# Carrier screening of the long-range vertex: margin comments

**Comment 1, on the setting.** The system is a model of an n-type cubic polar semiconductor with two atoms per primitive cell, set at the doping and temperature of interest for 3C-SiC: free-electron density 10¹⁸ cm⁻³ and 300 K. Its parameters are assumed: $\varepsilon_\infty$ = 6.5, undoped phonon energies $\hbar\omega_{LO}$ = 120 meV and $\hbar\omega_{TO}$ = 100 meV, and 3 equivalent isotropic valleys of mass $m$ = 0.35 $m_e$. Every number below belongs to this model.

Two quantities are sought at the screening wavevector $q_s$: the factor by which doping changes the long-range vertex, and the longitudinal phonon energy.

**Comment 2, on "the long-range vertex".** Units are SI, $e>0$, and fields vary as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, with $q$ small compared with a reciprocal lattice vector. The ions carry scalar Born charges $\pm Ze$, $w$ is their relative displacement along $\mathbf q$, $M$ their reduced mass and $\Omega$ the cell volume. The ionic polarisation $P=Zew/\Omega$ has the charge density $-iqP$. Poisson's equation then gives

$$\phi=\frac{-iqP}{\varepsilon_0\,\varepsilon_{el}\,q^2},\qquad G\equiv\frac{-e\phi}{w}=\frac{iZe^2}{\varepsilon_0\Omega}\,\frac{1}{\varepsilon_{el}\,q}.$$

Here $\varepsilon_{el}$ contains the bound electrons and the carriers, but not the lattice. The vertex per primitive cell is $g^L=G\sqrt{\hbar/2M\omega}$ for a phonon of frequency $\omega$ that is purely ionic. Comparing $G$ with its undoped value separates screening from the change of the zero-point amplitude.

**Comment 3, on "the LO-TO splitting".** The same potential gives the field $E=-iq\phi=-P/(\varepsilon_0\varepsilon_{el})$, which acts back on the ions. The equation of motion $-M\omega^2w=-M\omega_{TO}^2w+ZeE$ gives

$$\omega^2=\omega_{TO}^2+S\,\frac{\varepsilon_\infty}{\varepsilon_{el}},\qquad S=\frac{Z^2e^2}{M\Omega\varepsilon_0\varepsilon_\infty}=\omega_{LO}^2-\omega_{TO}^2 .$$

The carriers are taken to leave $\omega_{TO}$, $Z$ and $\varepsilon_\infty$ unchanged. One function $\varepsilon_{el}$ therefore fixes both the vertex and the splitting.

## The wrong attempt

> **WRONG. The answer of this attempt is false for the model above.**
>
> **(W1)** The carriers follow the potential, so their density changes by $\delta n=(dn/d\mu)\,e\phi$.
>
> **(W2)** Poisson's equation then replaces $\varepsilon_\infty q^2$ by $\varepsilon_\infty q^2+(e^2/\varepsilon_0)\,dn/d\mu=\varepsilon_\infty(q^2+q_s^2)$. In Gaussian units the added term is $4\pi e^2\,dn/d\mu$.
>
> **(W3)** For non-degenerate carriers $dn/d\mu=n/k_BT$, so $q_s^2=ne^2/(\varepsilon_0\varepsilon_\infty k_BT)$, and $q_s$ = 0.328 nm⁻¹.
>
> **(W4)** Hence $G\propto q/(q^2+q_s^2)$. It vanishes at Γ and peaks at $q_s$, where it is 1/2 of its undoped value.
>
> **(W5)** The splitting is $\omega^2-\omega_{TO}^2=S\,q^2/(q^2+q_s^2)$. At $q_s$ the phonon energy is 110 meV, and at Γ it is 100 meV.
>
> **Wrong answer:** vertex factor 1/2 and phonon energy 110 meV at $q_s$.

**Comment 4, on (W3).** The non-degenerate form is not the fault. With the model's valleys, Fermi-Dirac statistics give $dn/d\mu$ equal to 0.978 times $n/k_BT$.

**Comment 5, on "peaks at $q_s$" in (W4).** Even within the static formulas, the peak at $q_s$ belongs to $G$. The vertex $g^L$ has the further factor $\omega^{-1/2}$, and by (W5) $\omega$ rises with $q$. This factor falls with $q$, so the static maximum of $g^L$ moves below $q_s$, to 0.956 $q_s$ in this model.

## The symptom

**Comment 6, on the missing mass.** Neither $q_s$ in (W3) nor the results (W4) and (W5) contain the carrier mass. Let $m\to\infty$ at fixed $n$ and $T$. The carriers then cannot move during a phonon period, so the vibrating lattice must behave as if undoped. The attempt still halves the vertex at $q_s$. A response that survives infinite inertia has been given unlimited time to form.

## The faulty line

**Comment 7, on (W1).** The line uses $\varepsilon_{el}(q,0)$ where Comments 2 and 3 require $\varepsilon_{el}(q,\omega)$ at the phonon frequency. With the thermal velocity $v_T=\sqrt{k_BT/m}$ and the plasma frequency $\omega_p$,

$$\omega_p^2=\frac{ne^2}{\varepsilon_0\varepsilon_\infty m},\qquad q_sv_T=\omega_p .$$

A carrier of velocity $v_T$ thus covers the length $1/q_s$ in the time $1/\omega_p$. Here $\hbar\omega_p$ = 24.6 meV, below $\hbar\omega_{LO}$, and $\omega_{LO}/(q_sv_T)$ = 4.87. The static condition $\omega\ll qv_T$ is not met at $q_s$.

## The mended derivation

**Comment 8, on the carrier response.** The premises are parabolic valleys, Maxwell-Boltzmann occupation, no collisions, and carriers that respond to the total macroscopic potential (the random-phase approximation). First-order perturbation theory gives $\delta n=\chi\,(-e\phi)$. Let $u$ be the carrier velocity along $\mathbf q$ and $b=\hbar q^2/2m$ the recoil frequency. After relabelling the occupied states,

$$\chi=\frac n\hbar\left\langle\frac1{\omega-qu-b}-\frac1{\omega-qu+b}\right\rangle
=\frac n\hbar\left\langle\frac{2b}{(\omega-qu)^2-b^2}\right\rangle .$$

Poisson's equation turns this into $\varepsilon_{el}=\varepsilon_\infty-e^2\chi/(\varepsilon_0q^2)$, so that

$$\kappa(q,\omega)\equiv\frac{\varepsilon_{el}}{\varepsilon_\infty}=1-\omega_p^2\left\langle\frac1{(\omega-qu)^2-b^2}\right\rangle .$$

The vertex factor at fixed displacement is $G/G_{undoped}=1/\kappa$.

**Comment 9, on the thermal average.** Write $\nu=\omega/(qv_T)$ and $\beta=b/(qv_T)=\hbar q/(2mv_T)$. The principal value of the Gaussian average is a Dawson function, $D(x)=e^{-x^2}\int_0^xe^{t^2}dt$:

$$\mathrm{Re}\,\kappa=1-\frac{q_s^2}{q^2}\;\frac{D\!\left(\frac{\nu-\beta}{\sqrt2}\right)-D\!\left(\frac{\nu+\beta}{\sqrt2}\right)}{\sqrt2\,\beta}.$$

**Comment 10, on the order of limits.** Near the origin $D(x)\to x$. Setting $\omega=0$ first and then letting $q\to0$ gives

$$\kappa\to1+\frac{q_s^2}{q^2},$$

which is the static result. Letting $q\to0$ at fixed $\omega>0$ instead removes $qu$ and $b$ from the average:

$$\kappa\to1-\frac{\omega_p^2}{\omega^2}.$$

The two limits have opposite signs of the carrier term. At fixed $\omega>0$ the condition $\omega\ll qv_T$ fails as $q\to0$ at every density. The vanishing of the vertex at Γ is therefore a property of a static perturbation, not of a phonon of finite frequency.

**Comment 11, on the phonon at Γ.** Inserting the second limit into Comment 3 gives

$$\omega^4-(\omega_{LO}^2+\omega_p^2)\,\omega^2+\omega_{TO}^2\omega_p^2=0 .$$

The upper root $\omega_+$ lies at 121 meV, above the undoped LO energy. The lower root lies at 20.4 meV. For $m\to\infty$, $\omega_p\to0$ and $\omega_+\to\omega_{LO}$, so the symptom of Comment 6 is gone.

**Comment 12, on the amplitude at Γ.** The upper mode moves carriers as well as ions. In mass-weighted coordinates for the ions and the carriers, the squared frequencies are the eigenvalues of

$$\begin{pmatrix}\omega_{LO}^2&\sqrt S\,\omega_p\\ \sqrt S\,\omega_p&\omega_p^2\end{pmatrix}.$$

The second row of the eigenvalue equation gives the ionic weight of the upper mode,

$$A=\left[1+\frac{S\omega_p^2}{(\omega_+^2-\omega_p^2)^2}\right]^{-1}.$$

Its zero-point ionic amplitude is $\sqrt{A\hbar/2M\omega_+}$. The complete vertex relative to the undoped one is therefore

$$\frac{g_+}{g_{undoped}}=\frac{\omega_+^2}{\omega_+^2-\omega_p^2}\sqrt{\frac{A\,\omega_{LO}}{\omega_+}} .$$

This ratio tends to 1.033 as $q\to0$. The vertex keeps its $1/q$ form and is slightly enhanced, where the attempt made it vanish.

**Comment 13, on the answer at $q_s$.** Here $q_sv_T=\omega_p$ and $\beta$ = 0.476. The frequency must solve $\omega^2=\omega_{TO}^2+S/\mathrm{Re}\,\kappa(q_s,\omega)$, which gives 121 meV and $\mathrm{Re}\,\kappa$ = 0.951. The vertex factor is $1/\kappa$ = 1.05. Carriers with $qu=\omega-b$ absorb a quantum $\hbar\omega$ and those with $qu=\omega+b$ emit one; the net absorption gives $\kappa$ an imaginary part of 6.9 × 10⁻⁵, which has been dropped.

The static vertex factor $q^2/(q^2+q_s^2)$ of the wrong attempt is compared here with the dynamic factor $1/\mathrm{Re}\,\kappa$, both at fixed displacement, for a carrier density of 10¹⁸ cm⁻³ and 300 K. The dynamic curve uses the phonon frequency solved for at each $q$. Towards Γ the static factor falls to zero, while the dynamic one stays slightly above the undoped value over the whole range.

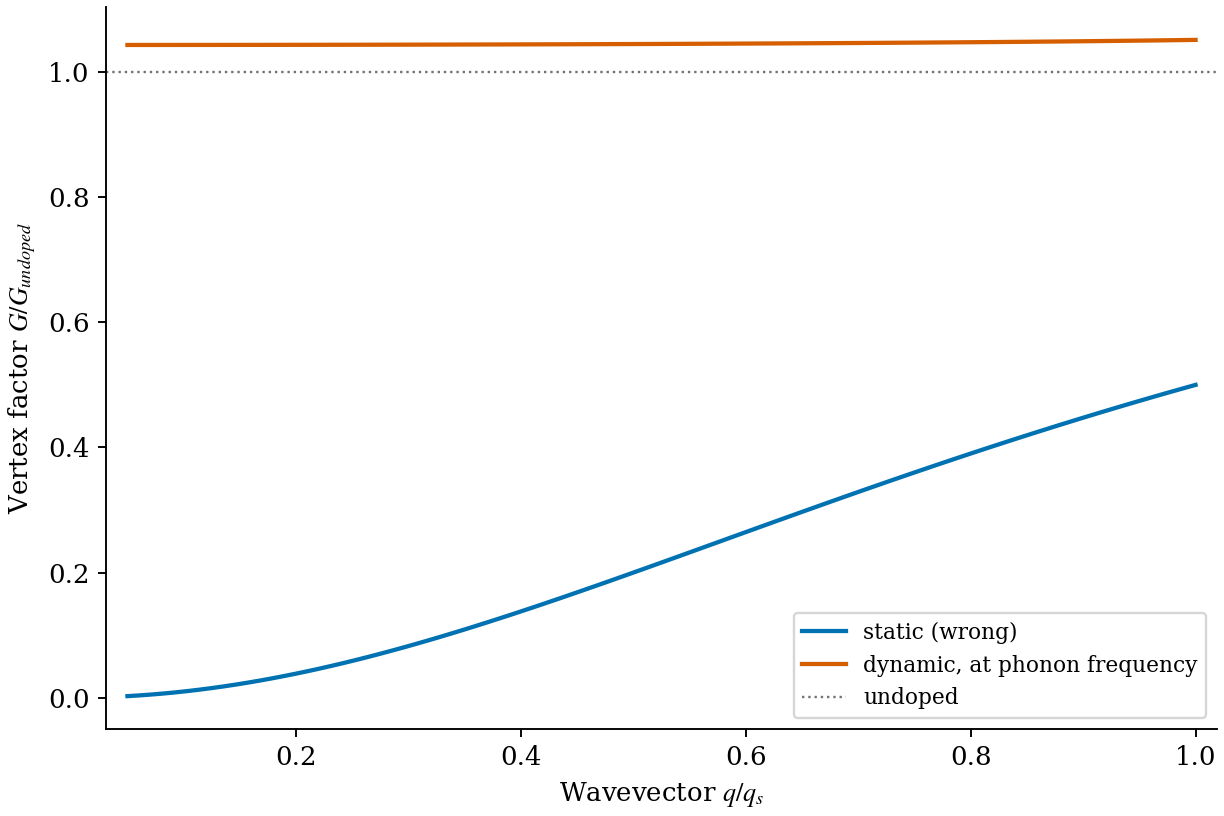

Recoil does not rescue the static answer: at $\omega=0$ and the same $q_s$, the formula of Comment 9 gives the vertex factor 0.519.

## The size of the error

| Quantity | Static, wrong | Dynamic, mended |
|---|---|---|
| Vertex factor at $q_s$, fixed displacement | 1/2 | 1.05 |
| Longitudinal phonon energy at $q_s$ (meV) | 110 | 121 |
| Upper longitudinal energy at Γ (meV) | 100 | 121 |

**Comment 14, on what the table means.** At $q_s$ the attempt makes the potential per unit displacement too small by a factor of 2.10, and its square too small by 4.42. The phonon energy is too low by 10.5 meV at $q_s$ and by 20.8 meV at Γ.

**Comment 15, on interpolation.** Suppose the matrix elements were computed for the undoped crystal, and carriers change only the macroscopic potential. The part to subtract before interpolation is then the undoped $g^L\propto1/q$. Subtracting the static screened form instead leaves, at fixed displacement,

$$\frac1q-\frac q{q^2+q_s^2}=\frac{q_s^2}{q\,(q^2+q_s^2)},$$

which still diverges at Γ. Screening enters afterwards, in the long-range part that is added back. For the phonon in this model, that part carries $1/\kappa(q,\omega)$ at the phonon frequency, together with the amplitude of the mode.